\section*{Undoing exponential mixing at a Ge edge: limits and scaling}

\subsection*{Model and inverse}

Let $z$ be depth, increasing in the sputter direction, and let primes denote $d/dz$. The Ge atomic fraction $C(z)$ falls from $C_0$ in a semi-infinite SiGe layer to zero in the Si beneath. Assume a constant erosion rate and a signal $S$ linear in $C$ and calibrated in the same units. Mixing carries Ge deeper with an exponential kernel of constant length $L$:
\begin{equation}
S(z)=\frac{1}{L}\int_{-\infty}^{z}C(u)\,e^{-(z-u)/L}\,du .
\label{eq:mix}
\end{equation}
Differentiating the upper limit gives $C/L$, and differentiating the exponential gives $-S/L$. Wherever $C$ is continuous, the exact inverse is therefore
\begin{equation}
C=S+LS' .
\label{eq:inv}
\end{equation}
Take the data to be point values of $S$ at step $h$, with independent, zero-mean errors of equal variance $\sigma^2$. Central differences give the estimate
\begin{equation}
\hat C(z)=S(z)+\frac{L}{2h}\left[S(z+h)-S(z-h)\right].
\label{eq:est}
\end{equation}

\subsection*{Dimensional analysis}

An edge of width $w$ supplies a third length. Three lengths form two ratios, and linearity scales out the concentration, leaving
\begin{equation}
x=\frac{h}{L},\qquad y=\frac{w}{L},\qquad \frac{\sigma}{C_0}.
\end{equation}
The error of $\hat C$ splits into a bias, $C_0$ times a function of $z/L$, $x$ and $y$, and a noise, $\sigma$ times a function of $x$.

\subsection*{Noise gain}

Equation~\eqref{eq:est} weights three independent samples by $-1/(2x)$, $1$ and $1/(2x)$. Their squares add:
\begin{equation}
\operatorname{Var}\hat C=G\sigma^2,\qquad G=1+\frac{L^2}{2h^2}.
\end{equation}
Binomial expansion gives the gain in standard deviation,
\begin{equation}
\sqrt G=\begin{cases}
\dfrac{1}{\sqrt2\,x}\,(1+x^2+\dots), & x\ll1,\\[2ex]
1+\dfrac{1}{4x^2}+\dots, & x\gg1.
\end{cases}
\end{equation}
The crossover is $h=L/\sqrt2$, where inversion doubles the variance. Well below it, halving the step at fixed $\sigma$ doubles the noise.

\subsection*{Abrupt edge}

For $w=0$ and an interface at $z=0$, Eq.~\eqref{eq:mix} gives $S=C_0$ for $z\le0$ and $S=C_0e^{-z/L}$ beyond. Without noise, $\hat C=C_0$ for $z\le-h$, and
\begin{equation}
\hat C=\begin{cases}
S-\dfrac{C_0}{2x}\left(1-e^{-(z+h)/L}\right), & |z|\le h,\\[2ex]
-C_0e^{-z/L}\left(\dfrac{\sinh x}{x}-1\right), & z\ge h.
\end{cases}
\end{equation}
The estimate falls monotonically across a width $2h$, undershoots, and returns to zero from below. The worst case is a sample at $z=h$, where $\hat C=-UC_0$ with
\begin{equation}
U=\frac{1-e^{-2x}}{2x}-e^{-x}=\begin{cases}
\dfrac{x^2}{6}\,(1-x+\dots), & x\ll1,\\[2ex]
\dfrac{1}{2x}-e^{-x}+\dots, & x\gg1.
\end{cases}
\end{equation}
Numerical maximisation between these regimes gives $U=0.117$ at $x=2.73$.

\subsection*{Graded edge}

For $C=\tfrac12C_0\operatorname{erfc}[z/(\sqrt2\,w)]$, integrating Eq.~\eqref{eq:mix} by parts gives
\begin{equation}
S=C+\frac{C_0}{2}\,e^{y^2/2-z/L}\operatorname{erfc}\!\left(\frac{y-z/w}{\sqrt2}\right).
\label{eq:graded}
\end{equation}
For $h\ll w$, Taylor expansion of Eq.~\eqref{eq:est} gives the bias $Lh^2S'''/6$. Its peak magnitude is $Bh^2$, with $B=\max|LS'''|/6$.

For $y\ll1$, repeated use of Eq.~\eqref{eq:inv} gives $LS'''=C''-C'/L+(C-S)/L^2$. The first term has extremes at $z=\pm w$, and the second reinforces the one at $+w$.

For $y\gg1$, the kernel's mean $L$ and variance $L^2$ give $S(z+L)=C(z)+\tfrac12L^2C''(z)+\dots$, and $|C'''|$ peaks at $z=0$. Evaluating at these peaks,
\begin{equation}
B=\begin{cases}
\dfrac{C_0}{6\sqrt{2\pi e}\,w^2}\,(1+y+\dots), & y\ll1,\\[2ex]
\dfrac{C_0L}{6\sqrt{2\pi}\,w^3}\left(1-\dfrac{3}{2y^2}+\dots\right), & y\gg1.
\end{cases}
\label{eq:B}
\end{equation}
The leading terms cross at $w=\sqrt e\,L$. Well below this width, the leading bias is independent of $L$.

\subsection*{Best step}

Assume $\sigma^2=q/h$, where $q$ is inversely proportional to the acquisition time per unit depth, at fixed $L$. The mean square error at the bias peak is
\begin{equation}
E^2=B^2h^4+\frac{q}{h}+\frac{qL^2}{2h^3}.
\end{equation}
Setting its derivative to zero gives $8B^2h^7=q(2h^2+3L^2)$. Keeping the dominant term on the right and iterating once yields
\begin{equation}
h_*\simeq\begin{cases}
h_1\left(1+\dfrac{2h_1^2}{21L^2}\right),\quad h_1=\left(\dfrac{3qL^2}{8B^2}\right)^{1/7}, & h_*\ll L,\\[2ex]
h_2\left(1+\dfrac{3L^2}{10h_2^2}\right),\quad h_2=\left(\dfrac{q}{4B^2}\right)^{1/5}, & h_*\gg L.
\end{cases}
\end{equation}
The crossover is $h_*=\sqrt{3/2}\,L$. Since $h_*\ll w$ was assumed, the second regime requires a wide edge.

To leading order, the minimum errors are $\sqrt{7/3}\,Bh_1^2\propto q^{2/7}$ and $\sqrt5\,Bh_2^2\propto q^{2/5}$. Halving the error thus takes 11.3 times the acquisition time in the first regime and 5.66 times in the second.

\subsection*{Numbers for a model SiGe/Si interface}

Take $C_0=30$ at.\%, with assumed values $L=3$ nm, $w=1$ nm and $\sigma=0.1$ at.\% at a step of 0.2 nm. The results below belong to this model.

The noise crossover lies at $h=2.12$ nm, the width crossover at $w=4.95$ nm, and the best-step crossover at $h_*=3.67$ nm. The model lies below all three.

Maximising with Eq.~\eqref{eq:graded} gives $B=1.34$ at.\%/nm$^2$, against 1.61 at.\%/nm$^2$ from the two narrow-edge terms of Eq.~\eqref{eq:B}. Then $h_1=0.451$ nm, and the original and best steps compare as follows.

\begin{center}
\begin{tabular}{lccccc}
\hline
Step & $h$ (nm) & $\sqrt G$ & Noise (at.\%) & Bias (at.\%) & $E$ (at.\%)\\
\hline
Original & 0.2 & 10.7 & 1.07 & 0.0535 & 1.07\\
Best & 0.452 & 4.80 & 0.320 & 0.273 & 0.420\\
\hline
\end{tabular}
\end{center}

Without the Taylor expansion, Eq.~\eqref{eq:est} gives a peak bias of 0.267 at.\% at $h_*$. Coarsening the step to $h_*$ cuts $E$ by a factor of 2.5 at unchanged total time.

The total error $E$ passes through its minimum at $h_*=0.452$ nm, just before the falling noise $\sqrt{Gq/h}$ meets the rising leading-order bias $Bh^2$. The three are plotted against the step for $C_0=30$ at.\%, $L=3$ nm and $w=1$ nm, with $q$, and hence the total time, held fixed. At the original step of 0.2 nm the error is almost entirely noise, while at the coarsest steps shown the bias dominates.

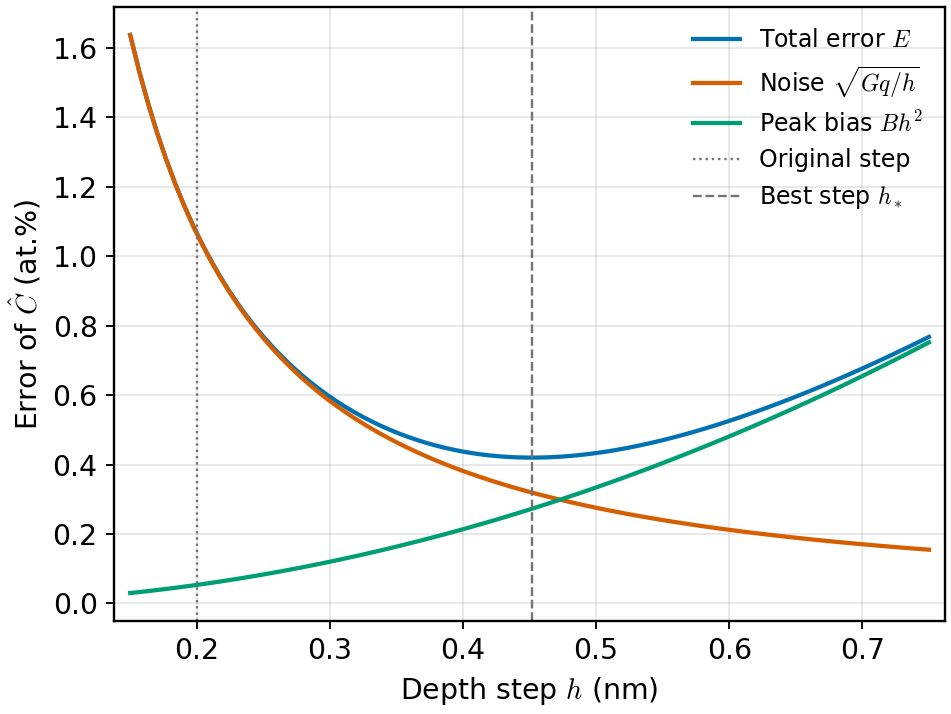

For an abrupt edge, the raw signal needs $L\ln10=6.91$ nm to fall tenfold. Inversion at the original step confines the fall to 0.40 nm, with an undershoot of at most 0.0208 at.\% and a noise of 1.07 at.\%.